Dear colleague,

The overlay between your resist grating and the etched silicon grating beneath it can be read from one angle. Tilt the stack about the line direction and follow a diffraction order $n$. Its intensity carries fringes whose phase vanishes when the beam passes through the centres of both gratings. Below I derive this statement, the correction for a finite wavelength, and the error made by taking the intensity maximum for the fringe centre.

## Premises and signs

Let $x$ run across the lines, $y$ along them, and $z$ along the film normal from silicon to resist. Both gratings have pitch $p$ and are uniform along $y$. The centre of a silicon line is the origin, and the centre of a resist line lies at $x=d$, $z=D$. Thus $D>0$ is the distance between the mid-heights of the two gratings, and $d>0$ means resist displaced towards $+x$.

The beam enters through the silicon side. In the frame of the sample its wave vector is

$$\mathbf k_0=k(\sin\omega,\,0,\,\cos\omega),\qquad k=\frac{2\pi}{\lambda},\qquad |\omega|<\frac{\pi}{2},$$

which fixes the sign of the tilt $\omega$. I use four physical premises:

1. Scattering is single and elastic, and refraction is neglected.
2. The electron density $\rho$ is real, and the beam is coherent across both gratings and many periods.
3. Factors common to both gratings (flux, footprint, transmission, polarisation, number of periods) have been divided out of the intensity $I_n$.
4. Each line is symmetric about its own centre under $x\to-x$ and under $z\to-z$.

With $\mathbf q=\mathbf k_{\rm out}-\mathbf k_0$, the amplitude is the integral of $\rho\,e^{-i\mathbf q\cdot\mathbf r}$. Uniformity along $y$ gives $q_y=0$.

## From the periodic stack to two amplitudes

Shifting the integration by $m$ periods multiplies the amplitude of one period by $e^{-iq_xpm}$. For $N$ periods the sum of these factors has modulus

$$\left|\sum_{m=0}^{N-1}e^{-iq_xpm}\right|=\left|\frac{\sin(Nq_xp/2)}{\sin(q_xp/2)}\right|.$$

It reaches $N$ at $q_x=2\pi n/p$, and the neighbouring zeros lie $2\pi/(Np)$ away. For large $N$ the scattering is therefore concentrated in orders with

$$q_x=G\equiv\frac{2\pi n}{p},\qquad n=\pm1,\pm2,\dots$$

The order $n=0$ is left out. For the others, the integral of $e^{-iGx}$ over a period is zero, so any laterally uniform density drops out. This removes the wafer below the etched lines and the uniform part of the fill. What remains is the density contrast of each line against the material beside it.

At $q_x=G$ the integrand is periodic in $x$. Each grating can thus be integrated over a period centred on its own line. For the resist, put $x=d+u$ and $z=D+v$. The shift comes out as a phase factor, and one period of the stack has the amplitude

$$F=A+B\,e^{-i(Gd+q_zD)}.$$

Here $A$ belongs to silicon and $B$ to resist, each measured from its own centre. For the silicon contrast $\Delta\rho_1(u,v)$,

$$A=\iint\Delta\rho_1(u,v)\,e^{-i(Gu+q_zv)}\,du\,dv=\iint\Delta\rho_1(u,v)\cos(Gu)\cos(q_zv)\,du\,dv.$$

The other products contain a sine that is odd in $u$ or $v$, and they integrate to zero by premise 4. So $A$ is real and even in $q_z$, and the same holds for $B$. The mirror $x\to-x$ alone would leave the term $-i\iint\Delta\rho_1\cos(Gu)\sin(q_zv)\,du\,dv$, which need not vanish. This is why I also require the mirror in $z$.

Since $A$ and $B$ are real, multiplying $F$ by its conjugate gives

$$I_n=|F|^2=A^2+B^2+2AB\cos(Gd+q_zD).$$

## How the tilt sets $q_z$

Elastic scattering means $|\mathbf k_0+\mathbf q|=k$. Its $x$ component is $k\sin\omega+G$, so for a forward-scattered beam

$$q_z=\sqrt{k^2-(k\sin\omega+G)^2}-k\cos\omega.$$

Let $G/k\to0$ at fixed $G$ and $\omega$. Expanding the root to first order in $G/k$ gives

$$\sqrt{k^2-(k\sin\omega+G)^2}=k\cos\omega-G\tan\omega+O(G^2/k),$$

and hence $q_z\to-G\tan\omega$. In this small-angle limit $\mathbf q$ is perpendicular to the incident beam. Substitution yields the fringe law:

$$\boxed{I_n(\omega)=A^2+B^2+2AB\cos\!\left[\frac{2\pi n}{p}\,(d-D\tan\omega)\right]}$$

The amplitudes $A$ and $B$ also depend on $\omega$, through $q_z$.

I define a fringe centre as a tilt at which the argument of the cosine is a multiple of $2\pi$. Then

$$\boxed{\tan\omega=\frac dD+m\,\frac{p}{|n|D},\qquad m=0,\pm1,\pm2,\dots}$$

For $m=0$ the beam has the slope $dx/dz=d/D$ of the straight line joining the two centres. At a fringe centre the waves from the two gratings add if $AB>0$ and oppose each other if $AB<0$. You therefore need the sign of $AB$ before you assign a bright fringe to $d$; a wrong sign moves $d$ by half a fringe, $p/(2|n|)$. The spacing of successive centres in $\tan\omega$ is $p/(|n|D)$, so two centres of the same order also determine $D$.

## What the tilt adds

At normal incidence the cosine is $\cos(Gd)$. It is even in $d$, so it cannot tell left from right, and its derivative with respect to $d$ vanishes at $d=0$. Opposite tilts remove this defect. Because $A$ and $B$ are even in $q_z$, the fringe law gives

$$I_n(\omega)-I_n(-\omega)=4AB\,\sin(Gd)\,\sin(GD\tan\omega).$$

This difference is odd in $d$ and linear in it near $d=0$. For $AB>0$, a small positive $d$ makes the order brighter at small positive tilt than at the opposite tilt.

One order determines $d$ modulo $p/|n|$. Suppose two orders $n_1$ and $n_2$ are both consistent with $d$ and with $d+s$. Then $n_1s/p$ and $n_2s/p$ are integers. Let $g$ be the greatest common divisor of $n_1$ and $n_2$. By Bézout's identity $g$ is an integer combination of them, so $gs/p$ is an integer too. The pair thus determines $d$ modulo $p/g$. Orders 2 and 3 together leave an ambiguity of one pitch, and a shift by one pitch reproduces the same periodic structure.

## Finite wavelength: use both signs of the order

The small-angle limit can be dropped at a fringe centre. Write $d_m=d+mp/|n|$ and $\tan\beta=d_m/D$ with $|\beta|<\pi/2$. A centre then requires $Gd_m+q_zD=0$, or $q_z=-G\tan\beta$. The elastic condition $2\mathbf k_0\cdot\mathbf q+q^2=0$ becomes

$$2kG(\sin\omega-\tan\beta\cos\omega)+G^2(1+\tan^2\beta)=0.$$

The first bracket is $\sin(\omega-\beta)/\cos\beta$, and the second is $1/\cos^2\beta$. Therefore

$$\sin(\omega-\beta)=-\frac{G}{2k\cos\beta}=-\frac{n\lambda}{2p\cos\beta}.$$

Define $\delta=\arcsin[|n|\lambda/(2p\cos\beta)]$ and suppose $|\beta|+\delta<\pi/2$. The solution in the allowed tilt range is

$$\boxed{\omega_{+|n|}=\beta-\delta,\qquad \omega_{-|n|}=\beta+\delta,\qquad \frac{\omega_{+|n|}+\omega_{-|n|}}2=\beta}$$

The mean of the two centres gives $d_m=D\tan\beta$ without the small-angle limit. If you used the positive order alone in the small-angle formula, the inferred overlay would be too low. To first order in $\delta$ the deficit is

$$D\,\frac{\delta}{\cos^2\beta}=\frac{|n|\lambda D}{2p\cos^3\beta}.$$

## The brightest tilt is a different angle

The changing amplitudes pull an intensity maximum away from the fringe centre. Take rectangular lines with widths $w_1,w_2$, heights $h_1,h_2$ and uniform contrasts $\Delta\rho_1,\Delta\rho_2$. Let $t=\tan\omega$ and return to the small-angle limit, $q_z=-Gt$. The integral for $A$ gives

$$A=A_0\,\frac{\sin(Gh_1t/2)}{Gh_1t/2},\qquad A_0=\Delta\rho_1h_1\,\frac{2\sin(Gw_1/2)}{G},$$

and $B$ follows by replacing the index 1 by 2. Assume $A_0B_0>0$ and let $d/D$ and $t$ be small of the same order. Since $\sin u/u=1-u^2/6+\dots$,

$$A=A_0\left(1-\frac{G^2h_1^2t^2}{24}\right),\qquad B=B_0\left(1-\frac{G^2h_2^2t^2}{24}\right)$$

to second order. Write the intensity as $(A+B)^2-4AB\sin^2[G(Dt-d)/2]$. To the same order it is

$$I_n=(A_0+B_0)^2-\frac{G^2t^2}{12}(A_0+B_0)(A_0h_1^2+B_0h_2^2)-A_0B_0G^2(Dt-d)^2.$$

Setting the derivative with respect to $t$ to zero gives the brightest tilt $t_*$:

$$t_*=\frac{d/D}{1+\kappa},\qquad \kappa=\frac{(A_0+B_0)(A_0h_1^2+B_0h_2^2)}{12\,A_0B_0D^2}.$$

Here $\kappa>0$, and the coefficient of $t^2$ is negative, so this is a maximum. Reading it as the fringe centre makes the overlay too small in magnitude by the factor $1/(1+\kappa)$. The remedy is to fit the fringe law with $A(\omega)$ and $B(\omega)$ included, and to take the centre from the fitted phase.

## Your stack in numbers

Take $D=$ 100 nm, $p=$ 90 nm and a wavelength of 0.07 nm. For the model lines I assume a silicon height of 40 nm, a resist height of 60 nm, and a width of 45 nm for both. The silicon trenches and the space up to the resist are filled. I assume that both contrasts are positive and that the silicon contrast against the fill is 2 times the resist contrast against its surroundings. These values give $A_0B_0>0$ for $n=1$, so the waves add at the fringe centre.

Suppose that fits with the tilt-dependent amplitudes place the central fringe at

| Order | Fringe centre |
|---|---|
| $+1$ | 2.84° |
| $-1$ | 2.88° |

with both angles rounded to 0.01°. Their mean is $\beta=$ 2.86°, and the overlay follows:

$$d=D\tan\beta .$$

This gives $d=$ **5.00 nm**, with the resist displaced towards $+x$.

The predicted separation of the two centres, $2\delta$, is 0.045°. The readings differ by 0.040°, which agrees within the rounding of two angles. Rounding can shift the mean by half a step, which to first order changes $d$ by 0.0087 nm. An assumed error of 1 nm in $D$ would change $d$ by 0.050 nm, because $d$ is proportional to $D$ at fixed $\beta$.

The two shortcuts can now be compared. Using order $+1$ alone in the small-angle formula would lower the overlay by 0.039 nm. Taking the brightest tilt of the model intensity as the centre would give 4.61 nm instead, an error of 0.39 nm. For this stack the amplitude variation is thus the larger of the two errors.

The neighbouring first-order centres lie at −40.4° and 43.5° in the small-angle limit. They correspond to overlays that differ from $d$ by one pitch and describe the same periodic stack. The value found above is the representative with magnitude below $p/2$.

The two outer maxima lie visibly closer to normal incidence than their fringe centres, while at the central fringe the maximum and the centre nearly coincide. The curve is the model intensity of order $+1$ in the small-angle limit, with the line shapes and contrasts assumed above and $d=$ 5.00 nm held fixed. The points mark the fringe centres $m=-1,0,1$ on this curve.

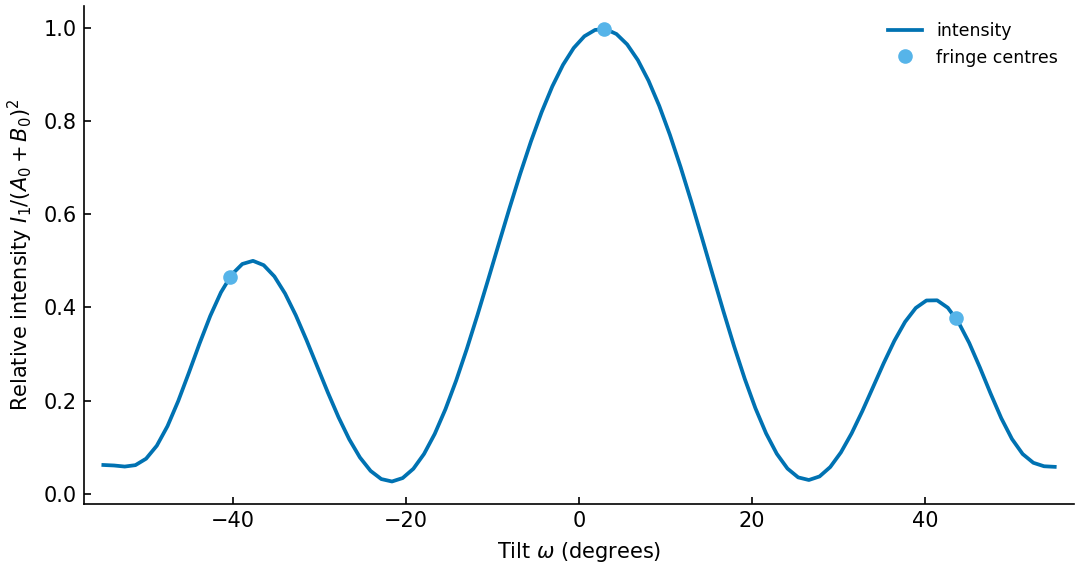

